\section*{Coexistence of silicon, silicon carbide and silica at a chosen gas pressure}

\subsection*{Result and conventions}

A charge contains pure condensed Si, SiC and SiO$_2$ in contact with an ideal gas whose species are SiO and CO. When all four phases are in equilibrium, the total gas pressure $P$ and the temperature $T$ obey
\begin{equation}
P=p^\circ\,K_1^{1/2}\,(1+K_2),
\label{eq:result}
\end{equation}
where $p^\circ$ is the standard pressure, 1 bar. The two equilibrium constants belong to the reactions
\begin{equation}
\mathrm{Si+SiO_2=2\,SiO(g)}
\label{eq:r1}
\end{equation}
and
\begin{equation}
\mathrm{SiO(g)+SiC=2\,Si+CO(g)} .
\label{eq:r2}
\end{equation}
Both constants are dimensionless, $K_i=\exp(-\Delta G_i^\circ/RT)$, with $\Delta G_i^\circ$ taken per mole of reaction as written. If pressures are given in units of $p^\circ$, the prefactor $p^\circ$ becomes 1.

Molar Gibbs energies are written $G$. For a condensed phase, $G(T)$ refers to the form of the pure substance that is present at $T$, solid or liquid, and its dependence on pressure is left out. For a gas, $G^\circ(T)$ refers to the pure ideal gas at $p^\circ$. The standard Gibbs energies of reaction are then
\begin{equation}
\Delta G_1^\circ=2G^\circ_{\mathrm{SiO}}-G_{\mathrm{Si}}-G_{\mathrm{SiO_2}},
\label{eq:dg1}
\end{equation}
\begin{equation}
\Delta G_2^\circ=2G_{\mathrm{Si}}+G^\circ_{\mathrm{CO}}-G^\circ_{\mathrm{SiO}}-G_{\mathrm{SiC}} .
\label{eq:dg2}
\end{equation}

The phase rule gives the number of free variables. Five species linked by two independent reactions make three components. With four phases, the number of degrees of freedom is $3-4+2=1$. Choosing $P$ therefore uses up the one freedom, and equation \eqref{eq:result} becomes an equation for $T$.

\subsection*{Derivation A: reaction equilibria and partial pressures}

In an ideal gas mixture, species $j$ at partial pressure $p_j$ has the chemical potential
\begin{equation}
\mu_j=G_j^\circ+RT\ln\frac{p_j}{p^\circ}.
\label{eq:mu}
\end{equation}
A pure condensed phase has $\mu=G(T)$.

\textbf{Step 1.} Reaction \eqref{eq:r1} is at equilibrium when $2\mu_{\mathrm{SiO}}=G_{\mathrm{Si}}+G_{\mathrm{SiO_2}}$. Inserting \eqref{eq:mu} and using \eqref{eq:dg1} gives
\begin{equation}
2RT\ln\frac{p_{\mathrm{SiO}}}{p^\circ}=-\Delta G_1^\circ
\quad\Longrightarrow\quad
p_{\mathrm{SiO}}=p^\circ K_1^{1/2}.
\label{eq:psio}
\end{equation}
The square root comes from the two molecules of SiO in the reaction.

\textbf{Step 2.} Reaction \eqref{eq:r2} is at equilibrium when $2G_{\mathrm{Si}}+\mu_{\mathrm{CO}}=\mu_{\mathrm{SiO}}+G_{\mathrm{SiC}}$. The standard pressure cancels, because one gas molecule stands on each side:
\begin{equation}
RT\ln\frac{p_{\mathrm{CO}}}{p_{\mathrm{SiO}}}=-\Delta G_2^\circ
\quad\Longrightarrow\quad
p_{\mathrm{CO}}=K_2\,p_{\mathrm{SiO}}.
\label{eq:pco}
\end{equation}

\textbf{Step 3.} The gas has no other species, so Dalton's law gives
\begin{equation}
P=p_{\mathrm{SiO}}+p_{\mathrm{CO}}
=p^\circ K_1^{1/2}+K_2\,p^\circ K_1^{1/2},
\end{equation}
which is \eqref{eq:result}.

\subsection*{Derivation B: the gas as an open statistical system}

This route uses neither the mass-action relations \eqref{eq:psio} and \eqref{eq:pco} nor Dalton's law. It treats the condensed phases as a reservoir of atoms and obtains the total pressure from a partition function.

\textbf{Step 1: what the reservoir fixes.} Let $\mu_{\mathrm{Si}}$, $\mu_{\mathrm{C}}$ and $\mu_{\mathrm{O}}$ be the chemical potentials of the elements. Each condensed phase present imposes one condition:
\begin{equation}
\mu_{\mathrm{Si}}=G_{\mathrm{Si}},\qquad
\mu_{\mathrm{Si}}+\mu_{\mathrm{C}}=G_{\mathrm{SiC}},\qquad
\mu_{\mathrm{Si}}+2\mu_{\mathrm{O}}=G_{\mathrm{SiO_2}} .
\end{equation}
The three conditions determine the three unknowns:
\begin{equation}
\mu_{\mathrm{Si}}=G_{\mathrm{Si}},\qquad
\mu_{\mathrm{C}}=G_{\mathrm{SiC}}-G_{\mathrm{Si}},\qquad
\mu_{\mathrm{O}}=\tfrac12\left(G_{\mathrm{SiO_2}}-G_{\mathrm{Si}}\right).
\label{eq:elements}
\end{equation}

\textbf{Step 2: sum over molecule numbers.} A volume $V$ of gas exchanges atoms with this reservoir. A molecule carries the activity factor of its atoms,
\begin{equation}
\lambda_{\mathrm{SiO}}=e^{(\mu_{\mathrm{Si}}+\mu_{\mathrm{O}})/RT},\qquad
\lambda_{\mathrm{CO}}=e^{(\mu_{\mathrm{C}}+\mu_{\mathrm{O}})/RT}.
\end{equation}
For independent molecules, let the partition function of one molecule be $q_j=Vf_j(T)$, with energies counted from the same zero as in the condensed phases. Summing over $N$ molecules of SiO and $M$ molecules of CO gives
\begin{equation}
\Xi=\sum_{N=0}^{\infty}\sum_{M=0}^{\infty}
\frac{(\lambda_{\mathrm{SiO}}q_{\mathrm{SiO}})^N}{N!}
\frac{(\lambda_{\mathrm{CO}}q_{\mathrm{CO}})^M}{M!}
=\exp\left(\lambda_{\mathrm{SiO}}q_{\mathrm{SiO}}+\lambda_{\mathrm{CO}}q_{\mathrm{CO}}\right).
\end{equation}

\textbf{Step 3: total pressure.} The grand potential of a uniform gas is $-PV=-k_BT\ln\Xi$. Hence
\begin{equation}
P=k_BT\left(\lambda_{\mathrm{SiO}}f_{\mathrm{SiO}}+\lambda_{\mathrm{CO}}f_{\mathrm{CO}}\right).
\label{eq:pstat}
\end{equation}

\textbf{Step 4: replace $f_j$ by standard data.} Apply the same formula to a pure gas $j$ at $p^\circ$. Its chemical potential is $G_j^\circ$ by definition, so $p^\circ=k_BT f_j\,e^{G_j^\circ/RT}$ and
\begin{equation}
k_BT f_j=p^\circ e^{-G_j^\circ/RT}.
\end{equation}
Equation \eqref{eq:pstat} becomes
\begin{equation}
P=p^\circ\left[
e^{-(G^\circ_{\mathrm{SiO}}-\mu_{\mathrm{Si}}-\mu_{\mathrm{O}})/RT}
+e^{-(G^\circ_{\mathrm{CO}}-\mu_{\mathrm{C}}-\mu_{\mathrm{O}})/RT}\right].
\label{eq:two}
\end{equation}

\textbf{Step 5: identify the exponents.} With \eqref{eq:elements},
\begin{equation}
G^\circ_{\mathrm{SiO}}-\mu_{\mathrm{Si}}-\mu_{\mathrm{O}}
=G^\circ_{\mathrm{SiO}}-\tfrac12G_{\mathrm{Si}}-\tfrac12G_{\mathrm{SiO_2}}
=\tfrac12\Delta G_1^\circ ,
\end{equation}
\begin{equation}
G^\circ_{\mathrm{CO}}-\mu_{\mathrm{C}}-\mu_{\mathrm{O}}
=G^\circ_{\mathrm{CO}}+\tfrac32G_{\mathrm{Si}}-G_{\mathrm{SiC}}-\tfrac12G_{\mathrm{SiO_2}}
=\tfrac12\Delta G_1^\circ+\Delta G_2^\circ .
\end{equation}
The two terms of \eqref{eq:two} are therefore $K_1^{1/2}$ and $K_1^{1/2}K_2$, and \eqref{eq:result} follows again.

\subsection*{What each route assumes}

Both routes assume thermal and chemical equilibrium, pure condensed phases that are all present, Gibbs energies of these phases that do not depend on pressure, and a gas of SiO and CO alone. They differ in how they describe the gas.

\begin{itemize}
\item \textbf{Route A} takes the ideal-mixture chemical potential \eqref{eq:mu} and Dalton's law as given. It needs two independent reactions that connect the five species. It needs no molecular model.
\item \textbf{Route B} assumes independent molecules, the classical counting factor $1/N!$ for identical molecules, and a one-molecule partition function proportional to $V$. It also needs condensed phases large enough to hold the element potentials fixed while the gas exchanges atoms with them. It needs no choice of reactions until Step 5, where $K_1$ and $K_2$ are introduced as names for the exponentials.
\end{itemize}

\subsection*{When a pressure gives one temperature}

Take the logarithm of \eqref{eq:result} and use the van 't Hoff relation $d\ln K_i/dT=\Delta H_i^\circ/RT^2$. With the CO mole fraction $x_{\mathrm{CO}}=K_2/(1+K_2)$,
\begin{equation}
\frac{d\ln P}{dT}=\frac{\tfrac12\Delta H_1^\circ+x_{\mathrm{CO}}\,\Delta H_2^\circ}{RT^2}.
\label{eq:slope}
\end{equation}
If $\Delta H_1^\circ$ and $\Delta H_2^\circ$ are both positive, $P$ rises strictly with $T$. A chosen pressure then belongs to at most one coexistence temperature, called $T^*$ below.

\subsection*{Worked model: a charge at 3 bar}

Consider a model charge with $\Delta G_i^\circ=\Delta H_i^\circ-T\Delta S_i^\circ$ and constant, assumed reaction data:

\begin{center}
\begin{tabular}{lcc}
Reaction & assumed $\Delta H^\circ$ (kJ/mol) & assumed $\Delta S^\circ$ (J/(mol K))\\
\hline
\eqref{eq:r1} & 600 & 280\\
\eqref{eq:r2} & 160 & 70
\end{tabular}
\end{center}

The temperatures and partial pressures below are results of this model. Solving \eqref{eq:result} for $T$ and then using \eqref{eq:psio} and \eqref{eq:pco} gives:

\begin{center}
\begin{tabular}{cccc}
$P$ (bar) & $T^*$ (K) & $p_{\mathrm{SiO}}$ (bar) & $p_{\mathrm{CO}}$ (bar)\\
\hline
1 & 2095 & 0.682 & 0.318\\
3 & 2213 & 1.71 & 1.29
\end{tabular}
\end{center}

Pressurising the charge from 1 to 3 bar raises the coexistence temperature by 118 K. At the higher pressure, \eqref{eq:slope} gives a slope $dP/dT$ of 0.0272 bar/K.

\subsection*{Reading the result on a predominance diagram}

Fix $P$ and use $T$ and $p_{\mathrm{SiO}}$ as axes, with $p_{\mathrm{CO}}=P-p_{\mathrm{SiO}}$. Two boundaries limit the field in which silicon can sit in the gas without forming SiO$_2$ or SiC.

\begin{itemize}
\item The Gibbs energy change of \eqref{eq:r1} is $RT\ln[(p_{\mathrm{SiO}}/p^\circ)^2/K_1]$. Silica does not form from SiO if this is negative, which means $p_{\mathrm{SiO}}<p^\circ K_1^{1/2}$.
\item The Gibbs energy change of \eqref{eq:r2} is $RT\ln[(p_{\mathrm{CO}}/p_{\mathrm{SiO}})/K_2]$. Silicon is not converted to SiC by CO if this is negative, which means $p_{\mathrm{SiO}}>P/(1+K_2)$.
\end{itemize}

Together they give the silicon window
\begin{equation}
\frac{P}{1+K_2}<p_{\mathrm{SiO}}<p^\circ K_1^{1/2},
\qquad p_{\mathrm{SiO}}<P .
\label{eq:window}
\end{equation}
Since $P/(1+K_2)<P$, the window is open exactly when $P<p^\circ K_1^{1/2}(1+K_2)$. With positive reaction enthalpies this means $T>T^*$. The coexistence point is thus the corner at which the silicon field begins.

The gas inside the window cannot deposit SiC and SiO$_2$ together either. Doubling \eqref{eq:r1} and adding \eqref{eq:r2} gives $\mathrm{SiC+2\,SiO_2=3\,SiO+CO}$, with equilibrium constant $K_1^2K_2$. In the window,
\begin{equation}
\frac{p_{\mathrm{SiO}}^3\,p_{\mathrm{CO}}}{(p^\circ)^4}
<K_2\left(\frac{p_{\mathrm{SiO}}}{p^\circ}\right)^4<K_1^2K_2 ,
\end{equation}
so this reaction runs towards the gas.

In the model charge at 3 bar and 2250 K, the window extends from 1.60 to 2.23 bar of SiO. At 2150 K the lower limit would be 1.89 bar and the upper limit 1.06 bar. The limits have crossed, and there is no silicon window.

The plot below shows both limits against temperature for the model charge, with the total pressure held at 3 bar. They cross at $T^*$ = 2213 K, and the silicon window is the region between them to the right of this point, which widens as the temperature rises.

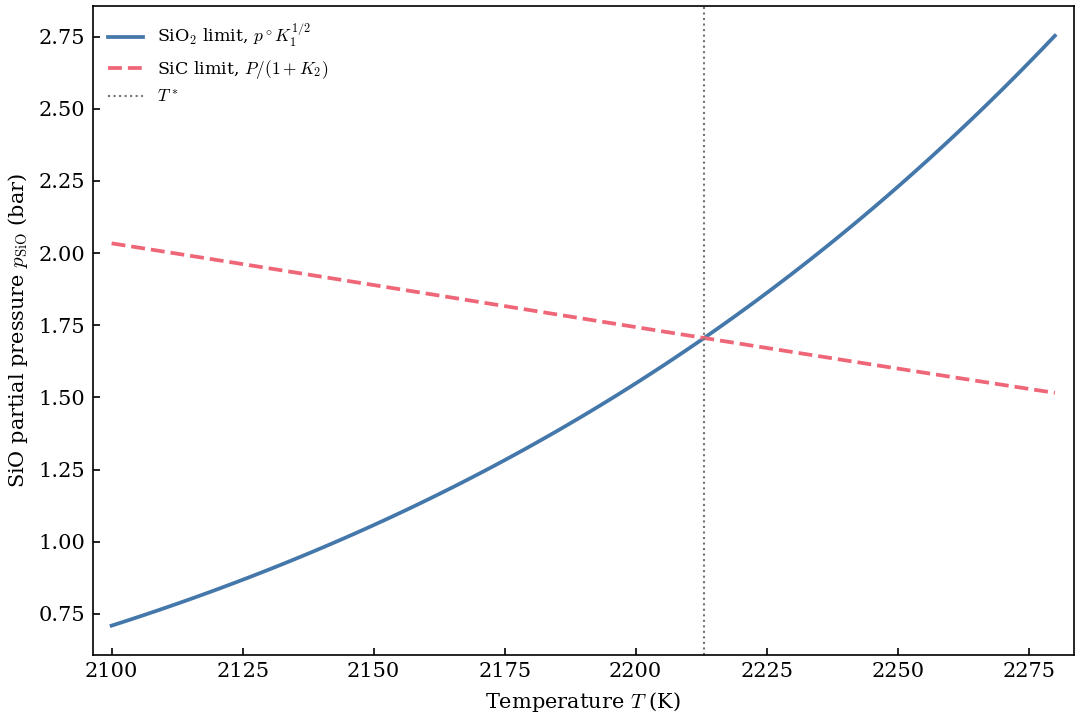

